# Edge damping of a smooth-edged plate at high squeeze number

**Problem.** A rigid plate of area $A$ and perimeter $P$ oscillates like a piston at angular frequency $\omega$, parallel to a fixed wall at mean distance $h_0$. Gas of viscosity $\mu$ and ambient pressure $p_a$ fills the gap. Show that at large squeeze number the isothermal damping coefficient is, at leading order,
$$c_0=\frac{P\,p_a^{3/2}}{\sqrt{24\,\mu\,\omega^3}},$$
find the first correction, and evaluate both for an elliptical polysilicon plate in nitrogen.

## Premises and conventions

1. The gas is ideal and isothermal, so its density is proportional to its pressure. Its viscosity is constant.
2. The gap is thin compared with the lateral length over which the pressure varies. The pressure is then uniform across the gap, and viscous stress balances the lateral pressure gradient. Gas inertia is omitted, and the gas does not slip at the walls.
3. The pressure at the rim equals $p_a$. The pressure on the outer face of the plate is $p_a$ as well.
4. The gap is $h=h_0+\mathrm{Re}(Ze^{i\omega t})$ with $|Z|\ll h_0$. Terms of first order in $Z$ are kept.
5. The edge is a smooth simple closed curve without holes inside it. Its shape is held fixed as the squeeze number grows.

The excess pressure is $\mathrm{Re}(\hat p\,e^{i\omega t})$. A force on the plate counts as positive when it opens the gap. The gas force amplitude is written
$$\hat F=-(k_g+i\omega c)Z ,$$
which defines the gas stiffness $k_g$ and the damping coefficient $c$.

## Step 1: Equation for the pressure

Let $y$ run from one wall to the other and let $p$ be the total pressure. The lateral velocity $\mathbf v$ obeys $\mu\,\partial_y^2\mathbf v=\nabla p$ with $\mathbf v=0$ at $y=0$ and $y=h$. Hence
$$\mathbf v=-\frac{\nabla p}{2\mu}\,y(h-y),\qquad \int_0^h\mathbf v\,dy=-\frac{h^3}{12\mu}\nabla p .$$

Mass conservation, with density proportional to $p$, gives Reynolds' equation
$$\nabla\cdot\left(\frac{p\,h^3}{12\mu}\nabla p\right)=\frac{\partial(ph)}{\partial t}.$$

Set $p=p_a+\mathrm{Re}(\hat p\,e^{i\omega t})$ and keep first-order terms:
$$\frac{p_ah_0^3}{12\mu}\nabla^2\hat p=i\omega\left(h_0\hat p+p_aZ\right).$$

Division by $p_ah_0^3/(12\mu)$ yields
$$\nabla^2\hat p=q^2\left(\hat p+\frac{p_aZ}{h_0}\right),\qquad q^2=\frac{12i\mu\omega}{p_ah_0^2}.$$

The root with positive real part is
$$q=\frac{1+i}{\delta},\qquad \delta=h_0\sqrt{\frac{p_a}{6\mu\omega}},$$
because $(1+i)^2/\delta^2=2i/\delta^2=q^2$. For a plate with shortest half-width $b$, define the squeeze number
$$\sigma=\frac{12\mu\omega b^2}{p_ah_0^2}=\frac{2b^2}{\delta^2}.$$
Large $\sigma$ therefore means $\delta\ll b$.

## Step 2: Force in terms of one dimensionless field

Write
$$\hat p=-\frac{p_aZ}{h_0}(1-u).$$
Then $u$ satisfies
$$\nabla^2u=q^2u\ \text{ under the plate},\qquad u=1\ \text{ on the edge}.$$

Since $q^2$ is imaginary,
$$\nabla^2|u|^2=2|\nabla u|^2+2\,\mathrm{Re}(q^2)|u|^2=2|\nabla u|^2\ge0 .$$
By the maximum principle $|u|\le1$, so $|\hat p|\le2p_a|Z|/h_0$. A small relative displacement thus gives a small relative pressure change, as the linearisation requires.

With $U=\int u\,dA$, the force is
$$\hat F=\int\hat p\,dA=-\frac{p_aZ}{h_0}(A-U).$$
Comparison with the definition of $k_g$ and $c$ gives
$$k_g=\frac{p_a}{h_0}\left(A-\mathrm{Re}\,U\right),\qquad c=-\frac{p_a}{h_0\omega}\,\mathrm{Im}\,U. \tag{1}$$

The term $A$ is real. It contributes stiffness and no damping. The task is now to find $U$ for small $\delta$.

## Step 3: Trial field in the edge layer

Let $n$ be the distance inward from the edge, $s$ the arc length and $\kappa(s)$ the edge curvature, positive where the edge is convex. On a collar $0\le n<\rho$ the pair $(s,n)$ is a regular coordinate system, with $\rho|\kappa|\le1$. A smooth closed edge has such a collar by the tubular neighbourhood theorem. For an ellipse with semi-axes $a>b$, Blaschke's rolling theorem permits $\rho$ to be the smallest radius of curvature, $\rho=b^2/a$.

In the collar,
$$dA=(1-\kappa n)\,dn\,ds,\qquad |\nabla n|=1,\qquad \nabla^2n=-\frac{\kappa}{1-\kappa n}.$$

Near a straight edge the decaying solution is $e^{-qn}$. Accordingly take the trial field
$$w=\chi(n)\,e^{-qn},$$
where $\chi$ is a smooth cutoff, equal to 1 for $n\le\rho/2$ and to 0 for $n\ge3\rho/4$. Define $w=0$ farther inside. The trial field has the correct edge value $w=1$.

Its residual is $g=\nabla^2w-q^2w$. Where $\chi=1$,
$$g=\left(q^2-q\nabla^2n-q^2\right)e^{-qn}=\frac{q\kappa}{1-\kappa n}\,e^{-qn}.$$
Where $\chi$ varies, $w$ and $g$ carry the factor $e^{-\rho/(2\delta)}$ or a smaller one, multiplied by at most a fixed power of $1/\delta$. Such contributions, and those from extending the integrals below to $n=\infty$, vanish faster than any power of $\delta$. They are denoted by $\mathcal E$.

The tangent of a simple closed curve turns once, so $\oint\kappa\,ds=2\pi$. Three integrals follow:
$$\int w\,dA=\oint ds\int_0^\infty(1-\kappa n)e^{-qn}dn+\mathcal E=\frac Pq-\frac{2\pi}{q^2}+\mathcal E,$$
$$\int g\,dA=q\oint\kappa\,ds\int_0^\infty e^{-qn}dn+\mathcal E=2\pi+\mathcal E,$$
$$\int wg\,dA=q\oint\kappa\,ds\int_0^\infty e^{-2qn}dn+\mathcal E=\pi+\mathcal E.$$

## Step 4: The error of the trial field

Let $r=u-w$. Then $r=0$ on the edge and
$$\nabla^2r-q^2r=-g.$$

**Size of $r$.** Multiply by $-r^*$ and integrate by parts:
$$\int|\nabla r|^2dA+q^2\int|r|^2dA=\int r^*g\,dA.$$
Write $\|f\|^2=\int|f|^2dA$. Because $q^2=i|q|^2$, the imaginary part and the Cauchy–Schwarz inequality give
$$|q|^2\|r\|^2\le\|r\|\,\|g\|,\qquad\text{so}\qquad \|r\|\le\frac{\|g\|}{|q|^2}. \tag{2}$$

**Integral of $r$.** The function $v=1-u$ vanishes on the edge and satisfies $\nabla^2v-q^2v=-q^2$. Green's identity for $v$ and $r$ has no edge term:
$$0=\int(v\nabla^2r-r\nabla^2v)\,dA=\int\left[v(q^2r-g)-r(q^2v-q^2)\right]dA.$$
The terms with $vr$ cancel. Hence
$$\int r\,dA=\frac1{q^2}\int(1-u)g\,dA.$$

Insert $u=w+r$ and add $\int w\,dA$:
$$U=\int w\,dA+\frac1{q^2}\int(1-w)g\,dA-\frac1{q^2}\int rg\,dA. \tag{3}$$

**Bound on the last term.** Where $\chi=1$, $|\kappa|n\le1/2$ and therefore $1/(1-\kappa n)\le2$. Thus
$$\|g\|^2\le2|q|^2\oint\kappa^2ds\int_0^\infty e^{-2n/\delta}dn+\mathcal E=|q|^2\delta\oint\kappa^2ds+\mathcal E.$$
With (2) and $|q|^2=2/\delta^2$,
$$\left|\frac1{q^2}\int rg\,dA\right|\le\frac{\|g\|^2}{|q|^4}\le\frac{\delta^3}{2}\oint\kappa^2ds+\mathcal E.$$
For a fixed shape this is $O(\delta^3)$.

**Assembly.** The three integrals of Step 3 turn (3) into
$$U=\frac Pq-\frac{2\pi}{q^2}+\frac{2\pi-\pi}{q^2}+O(\delta^3)=\frac Pq-\frac{\pi}{q^2}+O(\delta^3). \tag{4}$$

## Step 5: Damping coefficient

From $q=(1+i)/\delta$,
$$\frac1q=\frac{\delta}{2}(1-i),\qquad \frac1{q^2}=-\frac{i\delta^2}{2}.$$
The imaginary part of (4) is
$$\mathrm{Im}\,U=-\frac{P\delta}{2}+\frac{\pi\delta^2}{2}+O(\delta^3).$$

Equation (1) then gives
$$c=\frac{p_aP\delta}{2h_0\omega}\left[1-\frac{\pi\delta}{P}+O(\delta^2)\right].$$

In the prefactor, $\delta/h_0=\sqrt{p_a/(6\mu\omega)}$. Therefore
$$c_0=\frac{p_aP}{2\omega}\sqrt{\frac{p_a}{6\mu\omega}}=\frac{P\,p_a^{3/2}}{\sqrt{24\,\mu\,\omega^3}},$$
and
$$\boxed{\,c=\frac{P\,p_a^{3/2}}{\sqrt{24\,\mu\,\omega^3}}\left[1-\frac{\pi\delta}{P}+O(\delta^2)\right],\qquad \delta=h_0\sqrt{\frac{p_a}{6\mu\omega}}\,}$$

The gap cancels at leading order because the pressure amplitude scales as $1/h_0$ and the layer width as $h_0$. The area is absent because the part of the pressure outside the edge layer is in antiphase with the displacement. The gap enters through the correction $\pi\delta/P$.

## Step 6: Two checks

**Energy.** Over a cycle, the mean power delivered by the plate to the gas is $\tfrac12\omega^2c|Z|^2$. The mean viscous dissipation per unit plate area is $h_0^3|\nabla\hat p|^2/(24\mu)$, since the flux per unit width is $-h_0^3\nabla\hat p/(12\mu)$ and a cycle average supplies the factor $1/2$. At leading order
$$|\nabla\hat p|^2=\frac{p_a^2|Z|^2}{h_0^2}\,\frac{2}{\delta^2}\,e^{-2n/\delta}.$$
Integration over the layer gives
$$\frac{h_0^3}{24\mu}\,\frac{p_a^2|Z|^2}{h_0^2}\,\frac{2}{\delta^2}\,\frac{P\delta}{2}
=\frac{h_0p_a^2P|Z|^2}{24\mu\delta}.$$
Using $p_ah_0^2=6\mu\omega\delta^2$, this becomes
$$\frac{\omega p_aP\delta|Z|^2}{4h_0}=\frac12\omega^2c_0|Z|^2 ,$$
in agreement with Step 5.

**Circular plate.** For radius $R$, the regular solution is $u=I_0(qr)/I_0(qR)$, where $r$ here denotes the distance from the centre and $I_m$ are modified Bessel functions. Therefore
$$U=\frac{2\pi R}{q}\,\frac{I_1(qR)}{I_0(qR)}.$$
For large $|qR|$ with $\arg q=\pi/4$, the ratio is $I_1/I_0=1-1/(2qR)+O(|qR|^{-2})$. Hence $U=2\pi R/q-\pi/q^2+O(\delta^3)$, which is (4) with $P=2\pi R$.

## Numerical illustration

An elliptical polysilicon plate has semi-axes $a=$ 200 µm and $b=$ 150 µm. It moves as a rigid piston at 1 MHz over a gap of 1 µm, in nitrogen at 100 kPa. The nitrogen is represented by a model gas obeying the premises, with an assumed viscosity of 1.8 × 10⁻⁵ Pa s. The resulting numbers belong to this model. The plate material enters through the rigidity premise.

**Perimeter.** With $E(m)$ the complete elliptic integral of the second kind and parameter $m=1-b^2/a^2$,
$$P=4a\,E(m).$$
This gives $P=$ 1105 µm.

**Layer width and squeeze number.** With $\omega=2\pi f$,

| Quantity | Value |
|---|---|
| $\omega$ | 6.28 × 10⁶ s⁻¹ |
| $\delta=h_0\sqrt{p_a/(6\mu\omega)}$ | 12.1 µm |
| $\sigma=12\mu\omega b^2/(p_ah_0^2)$ | 305 |
| $\delta/h_0$ | 12.1 |
| $\delta/\rho$, with $\rho=b^2/a$ | 0.108 |

The layer is more than ten times as wide as the gap and less than one fifth of the smallest radius of curvature. The lengths therefore have the order $h_0<\delta<\rho$ used in the derivation.

**Damping.** The leading result is
$$c_0=\frac{P\,p_a^{3/2}}{\sqrt{24\mu\omega^3}},$$
which gives $c_0=$ 1.07 × 10⁻⁴ N s/m. The relative correction is $\pi\delta/P=$ 0.0345. The two-term value is

**$c\approx c_0(1-\pi\delta/P)=$ 1.03 × 10⁻⁴ N s/m.**

Halving the gap at fixed $p_a$, $\mu$, $\omega$ and plate shape leaves $c_0$ unchanged and halves $\pi\delta/P$, provided the premises still hold.

Towards low frequency the full damping of a circular plate levels off while $c_0$ keeps rising; towards high frequency the curves draw together, and the two-term value joins the full solution first. The damping coefficient is plotted against $f$ at $h_0=$ 1 µm, $p_a=$ 100 kPa and $\mu=$ 1.8 × 10⁻⁵ Pa s. The circular plate, evaluated with the Bessel-function solution of Step 6, has the perimeter of the ellipse, $P=$ 1105 µm, so both approximations are the same for the two shapes.

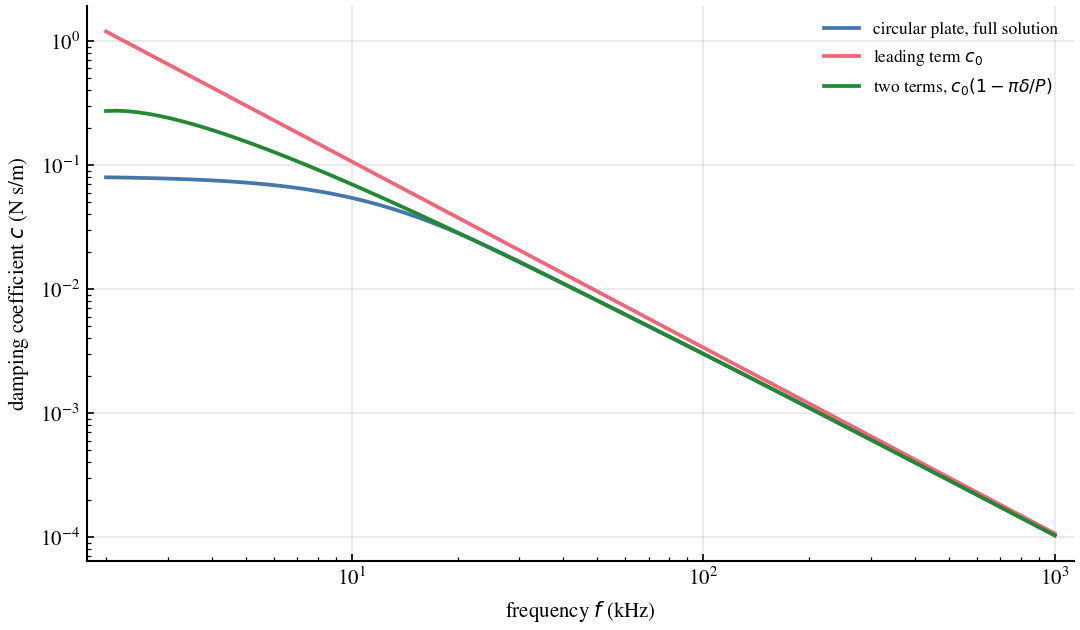

